\section*{Inferring an oxygen isotherm from one mixture measurement}

A purifier bed for process gas holds a model zeolite in contact with N$_2$ (1) and O$_2$ (2). The task is to find the pure-O$_2$ isotherm from a mixture reading.

\textbf{Data.} All values are made for the exercise and rounded. At one fixed temperature, pure N$_2$ follows a Langmuir isotherm with capacity $q_1=2.00$ mol/kg and affinity $b_1=2.00$ MPa$^{-1}$, both treated as free of error. At total pressure $P=2.0$ MPa and gas fraction $y_1=0.50$, also free of error, the adsorbed fraction is $x_1=0.559\pm0.002$ and the total loading is $n=1.72\pm0.01$ mol/kg. These standard uncertainties are independent.

\textbf{Model.} The gas is ideal, the adsorbent is inert with the same area $A$ per mass for both species, and the adsorbed phase is an ideal solution. With spreading pressure $\pi$ and $\psi=\pi A/RT$,
\begin{equation}
Py_i=x_iP_i^0,\qquad \psi=\int_0^{P_i^0}\frac{n_i^0}{p}\,dp ,
\label{eq:iast}
\end{equation}
where $n_i^0(p)$ is the pure-gas loading and $\psi$ is equal for both species. The Gibbs isotherm $d\psi=n\sum x_i\,d\ln(x_iP_i^0)$, with $\sum dx_i=0$ and $d\ln P_i^0=d\psi/n_i^0$, gives
\begin{equation}
\frac1n=\frac{x_1}{n_1^0}+\frac{x_2}{n_2^0}.
\label{eq:n}
\end{equation}
Oxygen is also taken as Langmuir, so for both species
\begin{equation}
n_i^0=\frac{q_ib_iP_i^0}{1+b_iP_i^0},\qquad \psi=q_i\ln(1+b_iP_i^0).
\label{eq:lang}
\end{equation}

\textbf{Inversion.} Equation \eqref{eq:iast} gives $P_1^0=1.79$ MPa and $P_2^0=2.27$ MPa. The N$_2$ isotherm then gives $\psi=3.04$ mol/kg, and \eqref{eq:n} gives $n_2^0=1.97$ mol/kg. With $z=b_2P_2^0$ and $L=\ln(1+z)$, \eqref{eq:lang} requires
\begin{equation}
\frac{\psi}{n_2^0}=\frac{(1+z)L}{z}.
\label{eq:z}
\end{equation}
The right side has slope $(z-L)/z^2>0$, so the root $z=1.56$ is unique. Then $q_2=\psi/L$ and $b_2=z/P_2^0$.

\textbf{Errors.} To first order, \eqref{eq:iast}--\eqref{eq:lang} give
\begin{align}
\delta\ln\psi&=-\frac{n_1^0}{x_1\psi}\,\delta x_1,\\
\delta\ln n_2^0&=\frac{1}{x_2}\left\{\frac{n_2^0}{n^2}\,\delta n+\left[n_2^0\left(\frac{2}{n_1^0}-\frac1{q_1}\right)-1\right]\delta x_1\right\}.
\end{align}
Differentiating \eqref{eq:z} and the formulas for $q_2$ and $b_2$ yields
\begin{align}
\delta\ln q_2&=\frac{z\,\delta\ln n_2^0-L\,\delta\ln\psi}{z-L},\\
\delta\ln b_2&=\frac{(1+z)L}{z-L}\left(\delta\ln\psi-\delta\ln n_2^0\right)-\frac{\delta x_1}{x_2}.
\end{align}
Adding the contributions of the two readings in quadrature,
\begin{equation}
q_2=3.23\pm0.13\ \text{mol/kg},\qquad
b_2=0.690\pm0.043\ \text{MPa}^{-1}.
\end{equation}

\textbf{Selectivity reversal.} The N$_2$ selectivity is
\begin{equation}
S=\frac{x_1/x_2}{y_1/y_2}=\frac{P_2^0}{P_1^0}=\frac{b_1(e^{\psi/q_2}-1)}{b_2(e^{\psi/q_1}-1)}.
\end{equation}
Equal capacities would give $S=b_1/b_2$, as in the extended Langmuir model. Here $q_2>q_1$. Because $a/(1-e^{-a\psi})$ increases with $a$, $S$ falls steadily with $\psi$, from $q_1b_1/(q_2b_2)=1.79$ towards zero. At $S=1$ both $P_i^0$ equal the total pressure $P^*$, whatever the gas composition:
\begin{equation}
q_1\ln(1+b_1P^*)=q_2\ln(1+b_2P^*).
\end{equation}
Above $P^*$ the model adsorbent prefers O$_2$, the species with the larger capacity. With $\psi$ and $n_i^0$ evaluated at $P^*$,
\begin{equation}
\delta\ln P^*=\frac{\psi\,\delta\ln q_2+n_2^0\,\delta\ln b_2}{n_1^0-n_2^0}.
\end{equation}
For each reading the errors of $q_2$ and $b_2$ have opposite signs and partly cancel here, so they must be combined before squaring. The result is $P^*=4.81\pm0.25$ MPa, an extrapolation of the two Langmuir isotherms beyond the pressure of the mixture reading.

Total pressure $P$ is varied in the plot of the selectivity $S$ for $y_1=0.50$ and for the limits of trace N$_2$ ($y_1\to 0$) and trace O$_2$ ($y_1\to 1$), with the N$_2$ parameters $q_1=2.00$ mol/kg and $b_1=2.00$ MPa$^{-1}$ and the inferred O$_2$ parameters $q_2=3.23$ mol/kg and $b_2=0.690$ MPa$^{-1}$ held fixed. All three curves fall with pressure and cross at $S=1$ and $P^*=4.81$ MPa. Below this pressure $S$ is largest for trace N$_2$, and above it for trace O$_2$.

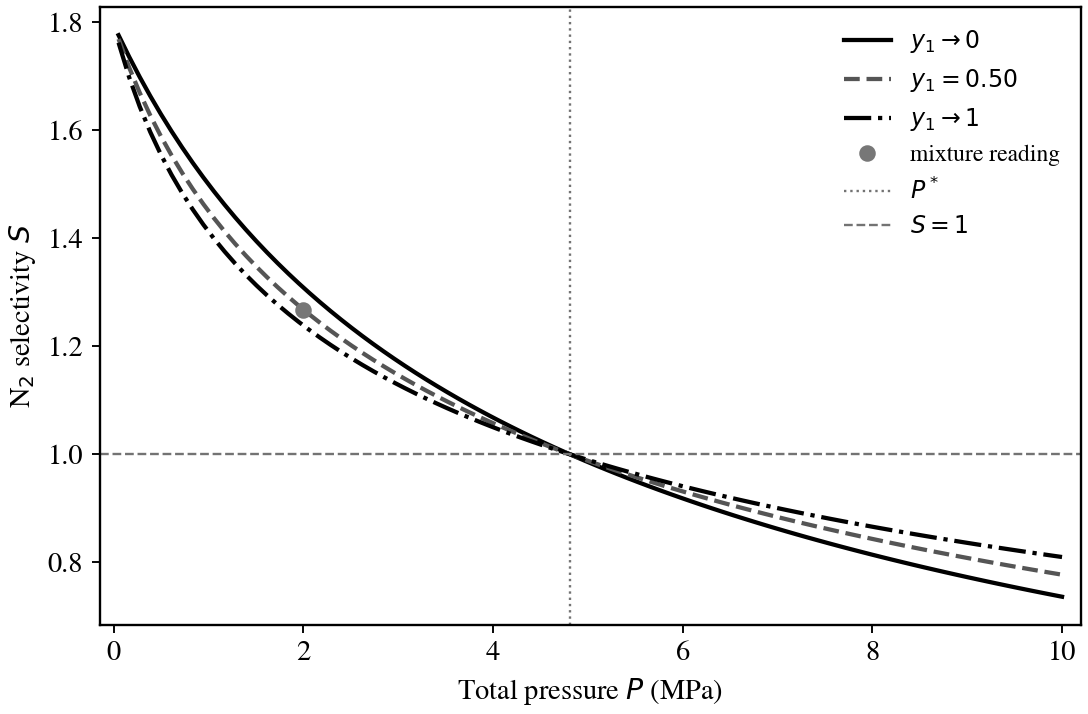

